## Why does the damping of transverse sound go as $\omega T^4$, and what is the prefactor?

**Question.** I am estimating phonon scattering rates for the thermal resistance of an undoped semiconductor crystal at 15 K. A transverse sound wave of frequency 5 GHz travels through it. I have read that it is absorbed by thermal longitudinal phonons, through T + L → L, at a rate proportional to $\omega T^4$. How is this derived, including the numerical prefactor and the dependence on the two sound velocities?

---

**Answer.** With $r=v_T/v_L$, the result is

$$\boxed{\frac1\tau=\frac{\pi^3}{30}\,r(1-r^2)\,\gamma^2\,\frac{\omega\,(k_BT)^4}{\hbar^3\rho\,v_L^5}}$$

Here $1/\tau$ is the decay rate of the wave's excess phonon number, hence of its energy. The amplitude decays at half this rate. The coupling constant $\gamma$ is defined in step 2.

### Premises

- The crystal is modelled as an isotropic elastic solid of density $\rho$, with $\omega=v_Tq$ for transverse and $\omega_k=v_Lk$ for longitudinal phonons, and $v_L>v_T$.
- Thermal phonons are in equilibrium at temperature $T$. Their lifetime $\tau_{th}$ satisfies $\omega\tau_{th}\gg1$.
- $\hbar\omega\ll k_BT$, so a thermal partner has $k\gg q$.
- Cubic anharmonicity acts to first order, and the golden rule applies.
- Positions and wave vectors refer to the unstrained body, whose volume is $V$.

### 1. Which process is allowed?

The wave's phonon $\mathbf q$ meets a thermal phonon $\mathbf k$ and forms $\mathbf k'=\mathbf k+\mathbf q$. Energy conservation sorts the cases.

- **T + L → T** needs $v_Tq+v_Lk=v_Tk'\le v_T(q+k)$, which contradicts $v_L>v_T$.
- **T + T → L** needs $v_T(q+k)=v_Lk'\ge v_L(k-q)$, hence $k\le q(1+r)/(1-r)$. This excludes $k\gg q$.
- **T + T → T** needs $k'=k+q$, so all three wave vectors are parallel. A half-turn about their common direction reverses all three polarizations and hence the sign of the cubic coupling. Isotropy requires the coupling to be unchanged, so it vanishes.
- **Splitting of the wave's phonon** yields partners with $k\le q$, again not $k\gg q$.

This leaves T + L → L and its reverse. Let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$. The condition $v_Lk'=v_Lk+v_Tq$ means $k'=k+rq$. Squaring it and using $k'^2=k^2+2kq\cos\theta+q^2$ gives

$$\cos\theta=r-\frac{(1-r^2)\,q}{2k}\;\longrightarrow\;\frac{v_T}{v_L}\qquad(k\gg q).$$

The partners lie on a cone. A frequency width $1/\tau_{th}$ blurs $\cos\theta$ by about $1/(v_Lq\tau_{th})=r/(\omega\tau_{th})$, which is small by premise.

### 2. The coupling

Let a uniform small strain $e_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ act on the solid, and let $\mathbf n=\mathbf k/k$. A rigid rotation changes no frequency at fixed $\mathbf k$, so the first-order frequency shift depends on $e_{ij}$ alone. Isotropy permits two scalars linear in the strain: its trace and $n_in_je_{ij}$. A transverse wave has zero trace, so its effect is described by one dimensionless constant:

$$\delta\omega_k=-\gamma\,\omega_k\,n_in_je_{ij}.$$

This shift also fixes the scattering matrix element. The cubic energy, linear in the slow strain and quadratic in the longitudinal displacement, changes the longitudinal modulus $\rho v_L^2$ by some $c(e)$. From $\rho\omega_k^2=(\rho v_L^2+c)k^2$ it follows that

$$\delta\omega_k=\frac{ck^2}{2\rho\omega_k}.$$

The longitudinal displacement has the quantum amplitude $\sqrt{\hbar/(2\rho V\omega_k)}$. In the energy $\tfrac12\int c\,(\text{gradient})^2\,d^3X$, two equal orderings contribute to $a^\dagger_{\mathbf k'}a_{\mathbf k}$. For $q\ll k$ the directions and frequencies of $\mathbf k$ and $\mathbf k'$ agree to leading order, so the coefficient is

$$V\,c\,k^2\,\frac{\hbar}{2\rho V\omega_k}=\hbar\,\delta\omega_k,$$

with the Fourier amplitude of the strain inserted in $\delta\omega_k$.

For the transverse wave, with unit polarization $\boldsymbol\varepsilon\perp\mathbf q$,

$$\mathbf u=\boldsymbol\varepsilon\sqrt{\frac{\hbar}{2\rho V\omega}}\left(b\,e^{i\mathbf q\cdot\mathbf X}+b^\dagger e^{-i\mathbf q\cdot\mathbf X}\right).$$

The part of $n_in_je_{ij}$ containing $b$ has magnitude $q|\cos\theta|\,|\mathbf n\cdot\boldsymbol\varepsilon|\sqrt{\hbar/(2\rho V\omega)}$. Without the occupation factors, the squared matrix element is therefore

$$|m|^2=\hbar^2\omega_k^2\gamma^2q^2\cos^2\theta\,(\mathbf n\cdot\boldsymbol\varepsilon)^2\,\frac{\hbar}{2\rho V\omega}.$$

### 3. Absorption minus emission

Let $N$ be the occupation of the transverse mode, $N_0$ its equilibrium value, and $n_k$ the Bose occupation of a longitudinal mode. Absorption minus emission carries the factor

$$N n_k(n_{k'}+1)-(N+1)n_{k'}(n_k+1)=N(n_k-n_{k'})-n_{k'}(n_k+1).$$

Since $(n_k+1)/n_k=e^{\hbar\omega_k/k_BT}$ and $\omega_{k'}-\omega_k=\omega$,

$$n_k-n_{k'}=n_k(n_{k'}+1)-n_{k'}(n_k+1)=n_{k'}(n_k+1)\left(e^{\hbar\omega/k_BT}-1\right)=\frac{n_{k'}(n_k+1)}{N_0}.$$

The factor is thus $(N-N_0)(n_k-n_{k'})$, and $dN/dt=-(N-N_0)/\tau$. The golden rule, with the delta function written in frequency, gives

$$\frac1\tau=\frac{\pi\hbar\gamma^2q^2}{\rho V\omega}\sum_{\mathbf k}\omega_k^2\cos^2\theta\,(\mathbf n\cdot\boldsymbol\varepsilon)^2\,(n_k-n_{k'})\,\delta(\omega_{k'}-\omega_k-\omega).$$

### 4. Doing the sum

Replace $\sum_{\mathbf k}$ by $V(2\pi)^{-3}\int k^2dk\,d(\cos\theta)\,d\phi$. There are three ingredients.

**Azimuth.** Since $\mathbf n\cdot\boldsymbol\varepsilon=\sin\theta\cos\phi$,

$$\int_0^{2\pi}(\mathbf n\cdot\boldsymbol\varepsilon)^2d\phi=\pi\sin^2\theta.$$

**Polar angle.** From $\partial\omega_{k'}/\partial\cos\theta=v_Lqk/k'\to v_Lq$, the delta function becomes $\delta(\cos\theta-r)/(v_Lq)$. The angular integrals together give $\pi r^2(1-r^2)/(v_Lq)$.

**Occupations.** With $x=\hbar\omega_k/k_BT$ and $\hbar\omega\ll k_BT$,

$$n_k-n_{k'}\to\frac{\hbar\omega}{k_BT}\,\frac{e^x}{(e^x-1)^2}.$$

Substituting $k=xk_BT/(\hbar v_L)$ and collecting factors,

$$\frac1\tau=\frac{\gamma^2q\,r^2(1-r^2)}{8\pi\rho v_L^4}\,\frac{(k_BT)^4}{\hbar^3}\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx.$$

Expanding the integrand in powers of $e^{-x}$ gives

$$\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}dx=\sum_{j=1}^\infty j\int_0^\infty x^4e^{-jx}dx=\sum_{j=1}^\infty\frac{24}{j^4}=24\,\zeta(4)=\frac{4\pi^4}{15}.$$

Finally, $q=\omega/v_T=\omega/(r v_L)$ removes one power of $r$ and supplies the fifth power of $v_L$. The number is $(4\pi^4/15)/(8\pi)=\pi^3/30$, which is the boxed result.

### 5. Numbers for a model semiconductor at 15 K

Take an undoped model crystal with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| density $\rho$ | 2300 kg/m³ |
| longitudinal velocity $v_L$ | 9000 m/s |
| transverse velocity $v_T$ | 5500 m/s |
| coupling constant $\gamma$ | 1 |
| thermal phonon lifetime $\tau_{th}$ | 10 ns |

At 5 GHz the two conditions read $\hbar\omega/k_BT=$ 0.0160 and $\omega\tau_{th}=$ 314, so both inequalities are met. The velocity ratio is $r=$ 0.611, and the cone's half-angle is 52.3°.

The boxed formula then gives

$1/\tau=$ 144 s⁻¹, or $\tau=$ 6.97 ms.

As a check on the expansions in step 4, the sum of step 3 can be integrated numerically with the same $|m|^2$, but with the unexpanded cone condition, delta-function derivative and occupation difference. It gives 143 s⁻¹, within two percent of the formula.

In this model the wave's energy falls by a factor $e$ over a path $v_T\tau=$ 38.3 m through this process.

The damping rate rises with $v_T$ to a broad maximum and then falls, while a larger $v_L$ lowers it throughout the range shown. The curves give the boxed formula for three values of $v_L$, with the frequency held at 5 GHz, the temperature at 15 K, $\rho$ at 2300 kg/m³ and $\gamma$ at 1. Each maximum lies at $v_T=v_L/\sqrt3$, where the factor $r(1-r^2)$ is largest.

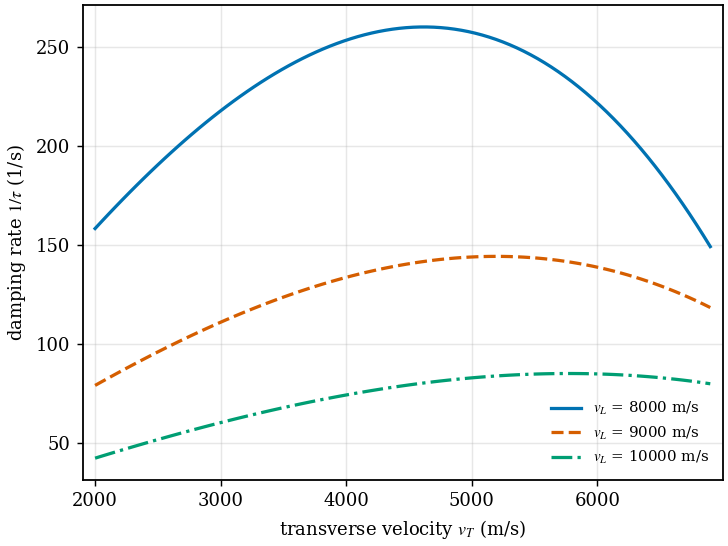

